Dear colleague,

When a fast H atom meets an H₂ molecule, one atom of the molecule can lie in the shadow of the other, and the total cross section then differs from the sum of two atomic cross sections. I set this difference, the Glauber shadowing correction, as a problem for your gas cell and solve it below. The molecule is a two-centre model with assumed parameters, so the cross sections and transmissions that follow are those of the model.

THE PROBLEM

A beam of H atoms of mass m = 1.008 amu and laboratory kinetic energy E = 10 keV crosses a cell of length L = 20 cm. The cell holds H₂ process gas at pressure p = 10 Pa and temperature T = 300 K. Take the gas as ideal and its molecules, of mass 2m, as at rest. Count a beam atom as lost after any collision, that is, after any deflection or any change in the internal state of either partner.

Treat the molecule as two scattering centres, 1 and 2, a distance r apart. The direction of the bond is random: uniform over the sphere and independent of r. The bond length has the assumed probability density

   w(r) = (N/r₀)^N r^(N−1) exp(−Nr/r₀)/(N−1)!,

with an assumed mean r₀ = 0.75 Å and an assumed shape parameter N = 64. Angle brackets ⟨…⟩ denote the average over bond length and direction. The time scale of the nuclear motion is set by an assumed vibrational quantum ħω = 0.5 eV.

Treat the projectile as a spinless point particle, distinguishable from the centres. Each centre acts through a spherically symmetric complex potential, whose imaginary part stands for loss by electronic excitation and ionisation. The potential of the molecule is the sum of the two.

At the beam velocity each centre, taken by itself, has an assumed total cross section Q₁ = Q₂ = 0.3 Å². The ratio ρⱼ = Re fⱼ(0)/Im fⱼ(0) of the real to the imaginary part of its forward amplitude (j = 1, 2) has the assumed value ρ₁ = ρ₂ = ρ = 0.3. Its profile function, defined in (2) below, is a Gaussian in the impact parameter b,

   Γⱼ(b) = γ exp(−b²/a²),

with an assumed range a = 0.25 Å and a complex constant γ to be fixed by Q₁ and ρ.

(a) Evaluate the parameters that the straight-line, frozen-target approximation takes as small, and express the total cross section through the profile function.

(b) Derive the total cross section Q of the molecule for centres of any profile whose range is short compared with the bond length, and evaluate it.

(c) Find Q for the Gaussian profiles without the short-range step. Repeat for the assumed ranges 0.35, 0.50, 0.75 and 1.00 Å at the same Q₁ and ρ.

(d) Find the transmission of the cell. Then suppose that you read a transmission of 0.05, a made-up value, and deduce the cross section of one centre, keeping ρ, a and w(r) as above.

THE SOLUTION

(a) From the potential to the cross section

The z axis lies along the beam, and R = (b, z) is the position of the projectile relative to the midpoint of the molecule. The symbols b, s and q stand for two-dimensional vectors perpendicular to the beam, and b², s² and q² for their squared lengths. Outgoing waves have the form f exp(ik|R|)/|R|, which fixes the sign of Re f.

With nonrelativistic kinematics, the reduced mass μ = 2m/3 and the relative wave number k = μv/ħ, the data give

   v = √(2E/m) = 1.38 × 10⁶ m/s,   v/c = 0.00462,   k = 1460 Å⁻¹.

I use four premises. First, the wavelength is short compared with the range: 1/(ka) = 0.00273. Second, the potential is weak compared with the kinetic energy μv²/2. A potential that builds up a phase of order one over the length a has the size ħv/a, and its ratio to μv²/2 is 2/(ka) = 0.00546.

Third, the shadow of one centre keeps its shape on the way to the other. A feature of width a spreads by diffraction through an angle of order 1/(ka), so over the distance r₀ it widens by a fraction of order r₀/(ka²) = 0.00820. Fourth, the nuclei stay frozen during the passage. With the passage time τ = (r₀ + 2a)/v = 9.03 × 10⁻¹⁷ s, the parameter is ωτ = 0.0686. Each of these four numbers is below one tenth.

Put ψ = exp(ikz) φ into the Schrödinger equation for the relative motion in the potential V. This gives

   ∇²φ + 2ik ∂φ/∂z = (2μ/ħ²) Vφ.

On the first three premises φ varies slowly, and I drop ∇²φ. What remains is the eikonal equation

   iħv ∂φ/∂z = Vφ.   (1)

With φ = 1 far upstream, its solution far downstream is exp(iχ). The phase χ and the profile function Γ are

   χ(b) = −(1/ħv) ∫ V(b, z) dz,   Γ(b) = 1 − exp(iχ(b)),   (2)

where z runs over the whole line.

The amplitude for scattering into the wave vector k′ is f = −(μ/2πħ²) ∫ exp(−ik′·R) Vψ d³R. At small angles I take the transfer q, the incident minus the final wave vector, as perpendicular to the beam, so the two plane waves combine into exp(iq·b). By (1), the z integral of Vφ equals iħv[exp(iχ) − 1] = −iħvΓ. With μv = ħk we obtain

   f(q) = (ik/2π) ∫ exp(iq·b) Γ(b) d²b.   (3)

For frozen nuclei, f contains the length and direction of the bond as parameters. The amplitude for a transition between two states of rotation and vibration is the matrix element of f between them. The elastic amplitude is the diagonal element, and its mean over the molecules is ⟨f⟩. The optical theorem then gives the total cross section

   Q = (4π/k) Im⟨f(0)⟩ = 2 Re ∫ ⟨Γ(b)⟩ d²b.   (4)

To see what Q counts, sum the squared transition amplitudes over the complete set of final nuclear states and integrate over the solid angle d²q/k². By Parseval's theorem the result is ∫⟨|Γ|²⟩d²b, which covers elastic scattering, rotational and vibrational excitation, and dissociation. The flux absorbed by the imaginary potential adds ∫⟨1 − |1 − Γ|²⟩d²b. The two integrands sum to 2 Re⟨Γ⟩, so Q counts every event that we agreed to call a loss.

For a single centre, fⱼ(0) = (ρⱼ + i) Im fⱼ(0) and Im fⱼ(0) = kQⱼ/4π. Equation (3) at q = 0 therefore gives

   ∫ Γⱼ d²b = (2π/ik) fⱼ(0) = (Qⱼ/2)(1 − iρⱼ).   (5)

The phase (2) contains the velocity and does not contain the reduced mass. The values of Qⱼ and ρⱼ that belong in (5) are thus those of a single centre at the same relative velocity as in the collision with the molecule.

(b) Two centres and the shadowing correction

Let s be the projection of the bond vector on the plane perpendicular to the beam. Seen along the beam, the centres lie at +s/2 and −s/2. The phase (2) is linear in V and is unchanged when a centre is shifted along z, so additive potentials give additive phases:

   χ(b) = χ₁(b − s/2) + χ₂(b + s/2).

The factors exp(iχ) then multiply, 1 − Γ = (1 − Γ₁)(1 − Γ₂), and hence

   Γ = Γ₁ + Γ₂ − Γ₁Γ₂,   (6)

with Γ₁ taken at b − s/2 and Γ₂ at b + s/2. The product term is nonzero on those straight paths that pass through both profiles.

Insert (6) into (4). A shift of the integration variable turns the first two terms into Q₁ and Q₂, whatever s may be. The third term gives the correction δQ:

   Q = Q₁ + Q₂ − δQ,   δQ = 2 Re ∫ P(s) C(s) d²s.   (7)

Here P(s) is the probability density of s in the plane, and C(s) is the overlap of the two profiles,

   C(s) = ∫ Γ₁(b − s/2) Γ₂(b + s/2) d²b.   (8)

To find P, let θ be the angle between the bond and the beam. For random orientation u = |cos θ| is uniform between 0 and 1. At fixed r we have s² = r²(1 − u²), so the probability that falls in a ring of width d|s| is

   |du| = |s| d|s| / [r √(r² − s²)].

Division by the area 2π|s| d|s| of the ring gives the density 1/[2πr √(r² − s²)] for |s| < r, and zero outside. Averaging over the bond length and setting s = 0, we find

   P(0) = ⟨1/r²⟩/2π.   (9)

Now I add the short-range premise: the range of the profiles is much less than the bond lengths that carry the weight in ⟨1/r²⟩. The overlap C(s) is then confined to a region around s = 0 that is narrow on the scale over which P varies, and I replace P(s) by P(0) in (7).

The remaining integral factorises. The change of variables from b and s to b − s/2 and b + s/2 has unit Jacobian, so by (5)

   ∫ C(s) d²s = (∫ Γ₁ d²b)(∫ Γ₂ d²b) = (Q₁Q₂/4)(1 − iρ₁)(1 − iρ₂).   (10)

The real part of the product of the last two brackets is 1 − ρ₁ρ₂. Combining (7), (9) and (10), and writing δQ₀ for the correction in the short-range limit, we arrive at

   Q = Q₁ + Q₂ − δQ₀,   δQ₀ = (Q₁Q₂/4π) ⟨1/r²⟩ (1 − ρ₁ρ₂).   (11)

This is the Glauber formula. It rests on the four premises of part (a), additive potentials, random orientation and short range. The shapes of the profiles have dropped out, and the derivation has placed no limit on the size of ρ₁ or ρ₂. For purely imaginary forward amplitudes it reduces to

   Q = Q₁ + Q₂ − (Q₁Q₂/4π) ⟨1/r²⟩.

Two limits show you the meaning of the sign. For black discs of areas A₁ and A₂, the profile Γⱼ is 1 inside the disc and 0 outside, so Qⱼ = 2Aⱼ and ρⱼ = 0. Then C(s) is the area that the two discs share when seen along the beam, and its mean is A₁A₂P(0). The sum Q₁ + Q₂ counts this area for both discs, and δQ₀ = 2A₁A₂P(0) removes the double count.

For weak real phases, Γ = −iχ + χ²/2 to second order, and (4) becomes Q = ∫⟨(χ₁ + χ₂)²⟩d²b. At short range the cross term adds 2P(0)(∫χ₁d²b)(∫χ₂d²b) to Q₁ + Q₂. In lowest order (5) gives Qⱼρⱼ = 2∫χⱼd²b, so by (9) this addition equals the term in ρ₁ρ₂ of (11). That term is therefore the interference of the waves from the two centres. It reduces the shadow when ρ₁ρ₂ lies between 0 and 1, and it makes Q exceed Q₁ + Q₂ when ρ₁ρ₂ > 1.

For the numbers we need the moments of w(r). Euler's integral for the factorial gives, for an integer l > −N,

   ⟨r^l⟩ = (r₀/N)^l (N + l − 1)!/(N − 1)!.

The cases l = 1 and l = 2 give the mean r₀ and the standard deviation r₀/√N = 0.0938 Å. The case l = −2 gives

   ⟨1/r²⟩ = N²/[(N − 1)(N − 2) r₀²] = 1.864 Å⁻².

The spread in bond length raises this average above 1/r₀² by 4.9 %. With 1 − ρ² = 0.910, equation (11) yields

   δQ₀ = (0.3 Å²)² × 1.864 Å⁻² × 0.910 / 4π = 0.0122 Å².

The units are Å⁴ × Å⁻² = Å², those of a cross section. With ρ = 0 the correction would be 0.0134 Å². The additive value Q₁ + Q₂ = 0.600 Å² is lowered by 2.03 %, to

   Q = 0.5878 Å²   (short-range limit).

(c) Gaussian profiles of finite range

Our data have a/r₀ = 0.333. To find the error of the short-range step at this ratio, I now evaluate (7) without replacing P(s) by P(0).

The integral of exp(−b²/a²) over the plane is πa², so (5) fixes

   γ = Q₁(1 − iρ)/(2πa²) = 0.764 × (1 − 0.3 i).

The phase on a path through the middle of one centre has the modulus |ln(1 − γ)| = 1.35, which is of order one, as taken in the second premise.

A centre must not create flux, which requires |1 − Γⱼ| ≤ 1, or |Γⱼ|² ≤ 2 Re Γⱼ. For the Gaussian this condition is most restrictive at b = 0, where it reads

   Q₁ ≤ 4πa²/(1 + ρ²) = 0.721 Å².   (12)

The assumed Q₁ satisfies it. Of this Q₁, the elastic part is ∫|Γ₁|²d²b = Q₁²(1 + ρ²)/(8πa²) = 0.0625 Å², and the remaining 0.238 Å² is absorption.

In the overlap (8) the exponents combine through (b − s/2)² + (b + s/2)² = 2b² + s²/2. The integral over b gives

   C(s) = γ² (πa²/2) exp(−s²/2a²).

Since Re γ² = Q₁²(1 − ρ²)/(4π²a⁴), a molecule held at a fixed projected separation s has the correction

   2 Re C(s) = [Q₁²(1 − ρ²)/(4πa²)] exp(−s²/2a²).   (13)

With the bond along the beam, s = 0, this is 0.104 Å², or 17.4 % of Q₁ + Q₂. With a bond of length r₀ across the beam it is 0.00116 Å², smaller by a factor of 90.0.

For the average over directions, insert s² = r²(1 − u²) in (13) and integrate over u from 0 to 1. Define x = r/(√2 a), so that 1/a² = 2x²/r². The result is

   δQ = [Q₁²(1 − ρ²)/4π] ⟨G(x)/r²⟩,   (14)

   G(x) = 2x² ∫₀¹ exp[−x²(1 − u²)] du,

where the brackets now hold the remaining average over r. Equation (14) differs from (11) by the factor G under the average.

To examine G at large x, substitute t = x²(1 − u²):

   G(x) = ∫ exp(−t) (1 − t/x²)^(−1/2) dt,   t from 0 to x².

Expand the inverse square root as 1 + t/(2x²) + 3t²/(8x⁴) + … and extend each integral to infinity. This gives the asymptotic series

   G = 1 + 1/(2x²) + 3/(4x⁴) + … = 1 + a²/r² + 3a⁴/r⁴ + ….

So (14) tends to (11) as the range shrinks, and the leading relative correction at fixed r is +a²/r². Its sign follows from part (b): the density 1/[2πr √(r² − s²)] rises away from s = 0, and an overlap of finite width samples values above the central one.

At small x the integral over u tends to 1, so G tends to 2x² = r²/a². The bond length then cancels from (14), and δQ tends to the value of (13) at s = 0. The correction thus stays finite when the centres merge, whereas the short-range expression grows without bound.

At the mean bond length our data give x = 2.12 and G = 1.180. Numerical integration over w(r) gives ⟨G/r²⟩ = 2.229 Å⁻², and therefore

   δQ = (0.3 Å²)² × 2.229 Å⁻² × 0.910 / 4π = 0.0145 Å²,

   Q = 0.5855 Å² = 5.855 × 10⁻¹⁷ cm².

The shadow removes 2.42 % of the additive cross section. The finite range makes the correction 20 % larger than δQ₀, and the short-range formula overestimates Q itself by 0.41 %.

For the other ranges δQ₀ stays the same, because (11) does not contain a. The bound (12) grows as a², so it is satisfied for each of them. Equation (14) gives:

   a (Å)     a/r₀      δQ (Å²)     δQ/δQ₀
   0.25      0.33      0.0145      1.20
   0.35      0.47      0.0153      1.26
   0.50      0.67      0.0132      1.08
   0.75      1.00      0.0084      0.69
   1.00      1.33      0.0054      0.45

The ratio first rises and then falls, passing through 1 between the third and fourth rows. Agreement between (11) and (14) at one value of the range therefore does not establish that the range is short.

The range a varies continuously in the figure, which compares δQ from (14) with the constant δQ₀ from (11) at fixed Q₁ = 0.3 Å², ρ = 0.3, r₀ = 0.75 Å and N = 64; the points are the rows of the table. You see δQ approach δQ₀ from above at the shortest ranges and pass through a maximum near the second point, where it exceeds δQ₀ by 26 %. It then crosses δQ₀ while a is still below r₀, and at longer ranges the short-range formula overestimates the shadow.

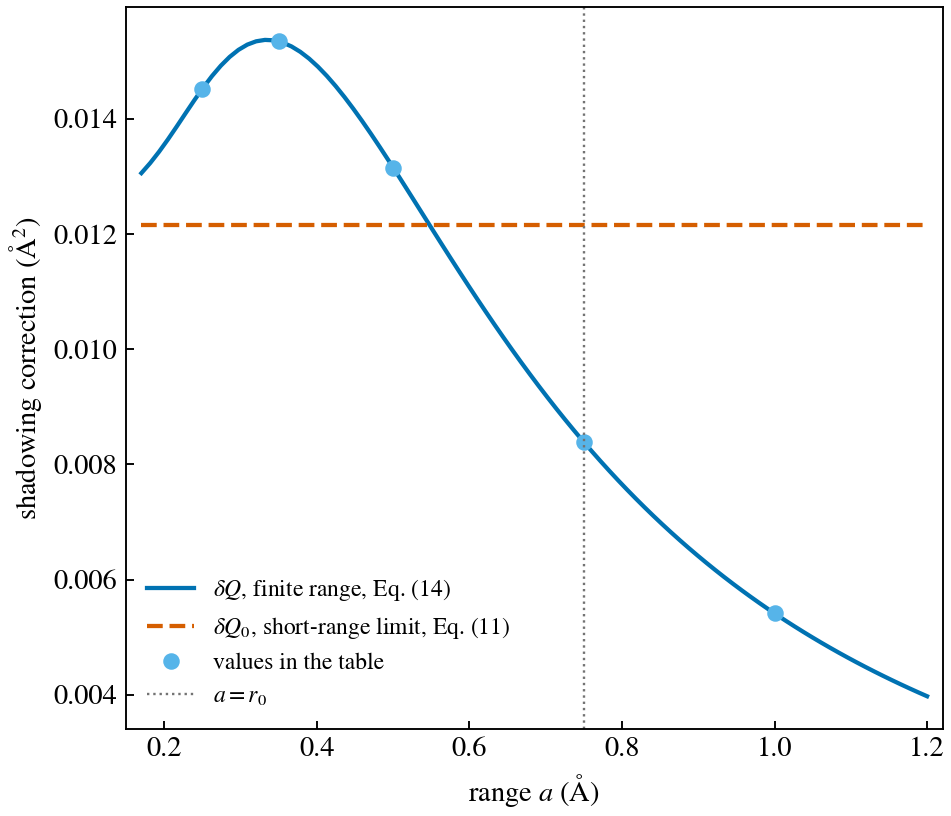

(d) What the cell transmits

The ideal-gas law, with Boltzmann's constant k_B, gives the number density and the column density

   n = p/(k_B T) = 2.41 × 10²¹ m⁻³,   nL = 4.83 × 10²⁰ m⁻² = 4.829 Å⁻².

Take the molecules as independent scatterers. A layer of thickness dz then removes the fraction nQ dz of the surviving beam, and the transmission is

   η = exp(−nLQ).   (15)

Our definition of loss sets an angular scale for your detector. For one Gaussian centre, (3) gives f₁(q) = (ikγa²/2) exp(−q²a²/4), so |f₁|² falls to 1/e of its forward value at |q| = √2/a. The transverse momentum ħ|q| deflects the projectile in the laboratory by ħ|q|/(mv), which here is 0.00258 rad. Equation (15) presumes that atoms scattered within this cone are told apart from the undeflected beam.

With the cross section from part (c), the exponent is

   nLQ = 4.829 Å⁻² × 0.5855 Å² = 2.827,

and the transmission is η = 0.0592. The short-range formula gives 0.0585, and plain addition of the two atomic cross sections gives 0.0552. Shadowing thus raises the transmitted signal above the additive prediction by the factor exp(nL δQ) = 1.073.

For the inverse problem I mark the deduced quantities with a prime. The made-up reading η′ = 0.05 gives, by (15),

   Q′ = −ln η′/(nL) = 2.996/(4.829 Å⁻²) = 0.6204 Å².

At fixed ρ, a and w(r), equation (14) makes the correction proportional to the square of the cross section of one centre. Hence

   Q′ = 2Q₁′ − κQ₁′²,   κ = (1 − ρ²)⟨G/r²⟩/4π = 0.1614 Å⁻².

This quadratic equation has the roots

   Q₁′ = [1 ± √(1 − κQ′)]/κ.

The upper sign gives 12.1 Å², which violates the flux bound (12) and is rejected. The lower sign satisfies the bound and gives

   Q₁′ = 0.3184 Å² = 3.184 × 10⁻¹⁷ cm².

If you halved the molecular cross section instead, you would obtain 0.3102 Å² and underestimate the cross section of one centre of the model by 2.6 %.

With best regards,
your colleague in theory